# Collective pinning length and depinning field of a domain wall in a film with thickness steps

## Question

A perpendicularly magnetised film of the Co/Ni kind has atomic steps in its thickness. Find the length $L_c$ over which a domain wall adapts to the resulting random energy, and the field scale $H_c$ of depinning. Show how the depinning field depends on the line tension $E_l$ and the disorder strength $W$, and evaluate the result for a model film.

## Premises and conventions

1. SI units are used. The film lies in the $xy$ plane. The magnetisation has magnitude $M_s$, is uniform across the thickness, and makes the angle $\theta(x,y)$ with the $+z$ axis. Its azimuth is constant.
2. The energy per volume is $A|\nabla\theta|^2+K\sin^2\theta$, with exchange stiffness $A$ and effective perpendicular anisotropy $K>0$. Magnetostatic energy enters through $K$ alone, and chiral exchange is set to zero. $A$, $K$ and $M_s$ do not depend on position.
3. The local thickness is $t+\tau(x,y)$, with mean $t$. Square terraces of side $a$ lie on a grid with a random offset. Each has $\tau=+b/2$ or $\tau=-b/2$ with equal probability, independently of the others, so $b$ is the step height between the two levels.
4. The terraces are small compared with the wall width, and many of them lie under each wall segment of interest. The random wall energy is therefore modelled as Gaussian, with point-like correlations of $\tau$.
5. The wall runs along $x$ at position $y=u(x)$ and keeps its transverse profile. Temperature is zero, and a field $H$ points along $+z$.

Angle brackets denote an average over the disorder. A prime on $u$ denotes $d/dx$.

## Step 1: Wall profile and wall energy

For a straight wall in a uniform film, let $\theta$ rise from $0$ at $y\to-\infty$ to $\pi$ at $y\to+\infty$. Completing the square gives

$$A\theta_y^2+K\sin^2\theta=\left(\sqrt A\,\theta_y-\sqrt K\sin\theta\right)^2+2\sqrt{AK}\,\theta_y\sin\theta .$$

The last term integrates to $4\sqrt{AK}$, whatever the profile between the two end values. The energy is lowest when the square vanishes, which requires

$$\theta_y=\frac{\sin\theta}{\Delta},\qquad \Delta=\sqrt{\frac AK}.$$

The solution $\theta_0(y)$ centred at $y=0$ has $\sin\theta_0=\operatorname{sech}(y/\Delta)$ and $\cos\theta_0=-\tanh(y/\Delta)$. Exchange and anisotropy contribute equally at each point, so the energy density is

$$e(y)=2\,\frac{K}{\cosh^2(y/\Delta)},\qquad \sigma=\int_{-\infty}^{\infty}e\,dy=4\Delta K=4\sqrt{AK}.$$

Here $\sigma$ is the wall energy per wall area.

## Step 2: From the film to an elastic line

Insert $\theta=\theta_0(y-u(x))$ into the energy. Since $|\nabla\theta|^2=\theta_0'^2(1+u'^2)$ and $A\theta_0'^2=e/2$, the volume energy density becomes $e(y-u)\,(1+u'^2/2)$. Multiplication by the local thickness and integration over $y$ give

$$E=\int dx\left[\sigma t+\frac{\sigma t}{2}u'^2+V(x,u)\left(1+\frac{u'^2}{2}\right)\right],$$

$$V(x,u)=\int_{-\infty}^{\infty}\tau(x,y)\,e(y-u)\,dy .$$

The first term is a constant. The second identifies the line tension, an energy per length:

$$E_l=\sigma t .$$

The field energy per area in the film of mean thickness is $-\mu_0M_sHt\cos\theta$. Because $\cos\theta_0$ falls from $+1$ to $-1$ across the wall, a displacement $u$ changes this energy per wall length by $-2\mu_0M_stHu$. A positive field thus pushes the wall towards positive $u$.

Two terms are now dropped: the correction $Vu'^2/2$, and the field energy of the thickness deviation $\tau$. Step 5 derives their order. The remaining energy, without its constant, is

$$E=\int dx\left[\frac{E_l}{2}u'^2+V(x,u)-2\mu_0M_stHu\right]. \tag{1}$$

## Step 3: Strength and range of the disorder

Two points separated by $X$ and $Y$ lie on the same terrace with probability $(1-|X|/a)(1-|Y|/a)$ if both separations are below $a$, and with probability zero otherwise. Points on different terraces are uncorrelated. On one terrace, $\tau^2=b^2/4$. The correlation function of $\tau$ thus has the area integral

$$\frac{b^2}{4}\left[2\int_0^a\left(1-\frac Xa\right)dX\right]^2=\frac{b^2a^2}{4}.$$

By premise 4 it is replaced by a point-like function with this integral:

$$\langle\tau(x,y)\tau(x',y')\rangle=\frac{b^2a^2}{4}\,\delta(x-x')\,\delta(y-y').$$

It follows that

$$\langle V(x,u)V(x',u')\rangle=\frac{b^2a^2}{4}\,\delta(x-x')\int_{-\infty}^{\infty}e(y-u)\,e(y-u')\,dy .$$

Write this as

$$\langle V(x,u)V(x',u')\rangle=W\,\delta(x-x')\,R\!\left(\frac{u-u'}{\xi}\right),\qquad R(0)=1,\quad \xi=\Delta. \tag{2}$$

With $\int_{-\infty}^{\infty}\operatorname{sech}^4 q\,dq=4/3$, the strength and the shape are

$$W=\frac43\,\Delta K^2b^2a^2=\frac{b^2a^2\sigma^2}{12\Delta},$$

$$R(v)=\frac34\int_{-\infty}^{\infty}\operatorname{sech}^2q\;\operatorname{sech}^2(q+v)\,dq .$$

The pinning range $\xi$ is the wall width parameter, because the wall averages over terraces smaller than its own width. For a straight segment of length $L$, equation (2) gives

$$\left\langle\left(\int_0^LV\,dx\right)^2\right\rangle=WL .$$

The root-mean-square random energy is $\sqrt{WL}$, and $W$ has the unit J²/m.

## Step 4: Balance of tension and disorder

Measure length along the wall in a unit $L_c$ still to be chosen, and displacement in units of $\xi$:

$$x=L_c\zeta,\qquad u=\xi v .$$

The delta function obeys $\delta(x-x')=\delta(\zeta-\zeta')/L_c$. Therefore

$$V=\sqrt{\frac{W}{L_c}}\,\eta(\zeta,v),\qquad \langle\eta(\zeta,v)\eta(\zeta',v')\rangle=\delta(\zeta-\zeta')R(v-v').$$

The three terms of equation (1) become

$$E=\int d\zeta\left[\frac{E_l\xi^2}{L_c}\,\frac12\left(\frac{dv}{d\zeta}\right)^2+\sqrt{WL_c}\;\eta-2\mu_0M_stH\xi L_c\,v\right].$$

Choose $L_c$ so that the elastic and random prefactors are equal:

$$\frac{E_l\xi^2}{L_c}=\sqrt{WL_c}\equiv U_c .$$

Multiplying by $L_c$ and squaring gives $L_c^3=E_l^2\xi^4/W$, hence

$$\boxed{L_c=\left(\frac{E_l^2\xi^4}{W}\right)^{1/3}} \tag{3}$$

Dividing the energy by $U_c$ leaves

$$\frac{E}{U_c}=\int d\zeta\left[\frac12\left(\frac{dv}{d\zeta}\right)^2+\eta(\zeta,v)-hv\right],\qquad h=\frac{H}{H_c}, \tag{4}$$

where $H_c$ is the field whose work over the length $L_c$ and the distance $\xi$ equals $U_c$:

$$2\mu_0M_stH_c\,\xi L_c=U_c=\frac{E_l\xi^2}{L_c}.$$

Solving for the field gives

$$\boxed{H_c=\frac{E_l\,\xi}{2\mu_0M_st\,L_c^2}} \tag{5}$$

### What this says about the depinning field

Take a wall of length $mL_c$ with free ends that has to cross a strip of width $n\xi$, with $m$ and $n$ fixed numbers. For one realisation of the disorder, define the depinning field as the upper limit of the fields at which a stationary line fits within the strip. Stationarity of equation (4) reads

$$-\frac{d^2v}{d\zeta^2}+\frac{\partial\eta}{\partial v}-h=0 .$$

This equation, its free-end conditions $dv/d\zeta=0$ and the Gaussian statistics of $\eta$ contain $m$, $n$ and the function $R$, but none of $E_l$, $W$, $\xi$, $M_s$ and $t$ separately. The median threshold therefore has the form

$$H_{dep}=c\,H_c,$$

with a number $c$ fixed by $m$, $n$ and $R$. The collective-pinning estimate adopts $c=1$, which amounts to the work balance above equation (5).

Substitution of equation (3) into equation (5) gives

$$H_{dep}=c\,\frac{W^{2/3}E_l^{-1/3}\xi^{-5/3}}{2\mu_0M_st}. \tag{6}$$

At fixed $\xi$, $M_s$, $t$ and $c$, this is the scaling $H_{dep}\propto W^{2/3}E_l^{-1/3}$. If $W$ is held fixed as well, a larger $E_l$ lowers the depinning field and, by equation (3), lengthens $L_c$.

## Step 5: Order of the dropped terms

Define $\varepsilon=(\xi/L_c)^2$. Since $u'^2=\varepsilon\,(dv/d\zeta)^2$, the first dropped term replaces $\eta$ in equation (4) by

$$\eta\left[1+\frac{\varepsilon}{2}\left(\frac{dv}{d\zeta}\right)^2\right].$$

The second dropped term is the energy $-\mu_0M_sH\int\tau\cos\theta_0(y-u)\,dy$ per wall length. Its force on the wall is

$$\frac{\mu_0M_sH}{\Delta}\int\tau\operatorname{sech}^2\frac{y-u}{\Delta}\,dy=\frac{2\mu_0M_sH}{\sigma}\,V .$$

In the units of equation (4), where force per length is measured in $U_c/(\xi L_c)$, this force is

$$\frac{2\mu_0M_sH\,\xi}{\sigma}\,\eta=\varepsilon h\,\eta ,$$

by equation (5) with $E_l=\sigma t$. Both dropped terms thus carry the factor $\varepsilon$, and equation (1) is the leading order in $\varepsilon$.

## Step 6: Independent check of the length from random forces

The length $L_c$ can also be reached through displacements. Clamp a segment at $u(0)=u(L)=0$, set $H=0$, and evaluate the random force at $u=0$. With $f(x)=\partial V/\partial u$ at $u=0$, stationarity gives the linear equation $E_lu''=f$.

Let $g(x)=\tfrac12\min(x,L-x)$. This function vanishes at both ends and satisfies $g''=-\delta(x-L/2)$. Two integrations by parts give

$$\int_0^Lg\,u''\,dx=-u(L/2),\qquad u(L/2)=-\frac1{E_l}\int_0^Lg\,f\,dx .$$

Differentiating equation (2) once with respect to each displacement yields

$$\langle f(x)f(x')\rangle=-\frac{W R''(0)}{\xi^2}\,\delta(x-x').$$

For the present profile, one integration by parts gives

$$-R''(0)=\frac34\int_{-\infty}^{\infty}4\operatorname{sech}^4q\,\tanh^2q\,dq=3\int_{-1}^{1}(1-p^2)p^2\,dp=\frac45,$$

where $p=\tanh q$. The remaining integral is

$$\int_0^Lg^2dx=2\int_0^{L/2}\frac{x^2}{4}\,dx=\frac{L^3}{48}.$$

Together these results give

$$\langle u(L/2)^2\rangle=\frac45\,\frac{W}{E_l^2\xi^2}\,\frac{L^3}{48}=\frac{\xi^2}{60}\left(\frac{L}{L_c}\right)^3 .$$

In this linear random-force model the root-mean-square midpoint displacement reaches $\xi$ at a length of 3.91 $L_c$. The criterion reproduces the dependence of equation (3) on $E_l$, $\xi$ and $W$. 

## Step 7: Result for thickness steps

Insert $E_l=4\Delta Kt$, $\xi=\Delta$ and $W=\tfrac43\Delta K^2b^2a^2$ into equation (3). The anisotropy cancels at fixed $\Delta$:

$$L_c=\Delta\left(\frac{12\,t^2\Delta^2}{b^2a^2}\right)^{1/3}. \tag{7}$$

Equation (5) becomes

$$\mu_0H_c=2\,\frac{K}{M_s}\left(\frac{\Delta}{L_c}\right)^2=2\,\frac{K}{M_s}\left(\frac{b\,a}{2\sqrt3\,t\,\Delta}\right)^{4/3}. \tag{8}$$

At fixed $K$, $M_s$, $t$, $\Delta$ and $a$, the field scale grows as $b^{4/3}$. This agrees with equation (6), since $W\propto b^2$.

## Step 8: Numerical illustration

Consider a model Co/Ni film. All entries in this table are assumed parameters, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| exchange stiffness $A$ | 1.2 × 10⁻¹¹ J/m |
| effective anisotropy $K$ | 2 × 10⁵ J/m³ |
| magnetisation $M_s$ | 6 × 10⁵ A/m |
| mean thickness $t$ | 3 nm |
| step height $b$ | 0.2 nm |
| terrace side $a$ | 2 nm |

**Wall.** The width parameter is $\Delta=\sqrt{A/K}=$ 7.75 nm, and the wall energy is $\sigma=4\sqrt{AK}=$ 0.00620 J/m². The line tension is $E_l=\sigma t=$ 1.86 × 10⁻¹¹ J/m.

**Disorder.** Step 3 gives $W=$ 6.61 × 10⁻³⁵ J²/m.

**Pinning length.** Equation (3), or equally equation (7), gives $L_c=$ 266 nm. The corresponding energy scale is $U_c=$ 4.19 × 10⁻²¹ J.

Step 4 balances two energy scales, plotted here against the segment length $L$ with $E_l=$ 1.86 × 10⁻¹¹ J/m, $W=$ 6.61 × 10⁻³⁵ J²/m and $\xi=\Delta=$ 7.75 nm held fixed. The elastic scale $E_l\xi^2/L$ falls with length while the root-mean-square random energy $\sqrt{WL}$ rises, and they cross at $L_c$. The elastic scale is the larger one for shorter segments, and the random energy for longer ones.

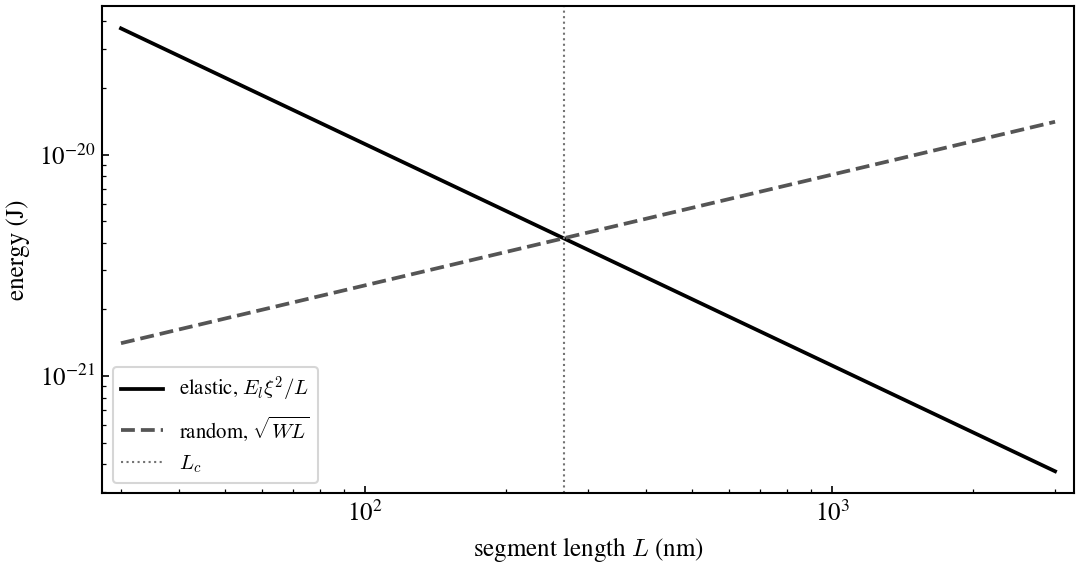

**Depinning field.** With the estimate $c=1$, equation (5) gives $H_{dep}=$ 450 A/m, or $\mu_0H_{dep}=$ 5.65 × 10⁻⁴ T.

**Consistency with the premises.** The ratio $a/\Delta$ is 0.258, and the area $L_c\Delta$ holds 515 terraces. The expansion parameter of Step 5 is $\varepsilon=$ 8.48 × 10⁻⁴.

The model wall therefore has a collective pinning length of 266 nm and an estimated zero-temperature depinning field of 5.65 × 10⁻⁴ T.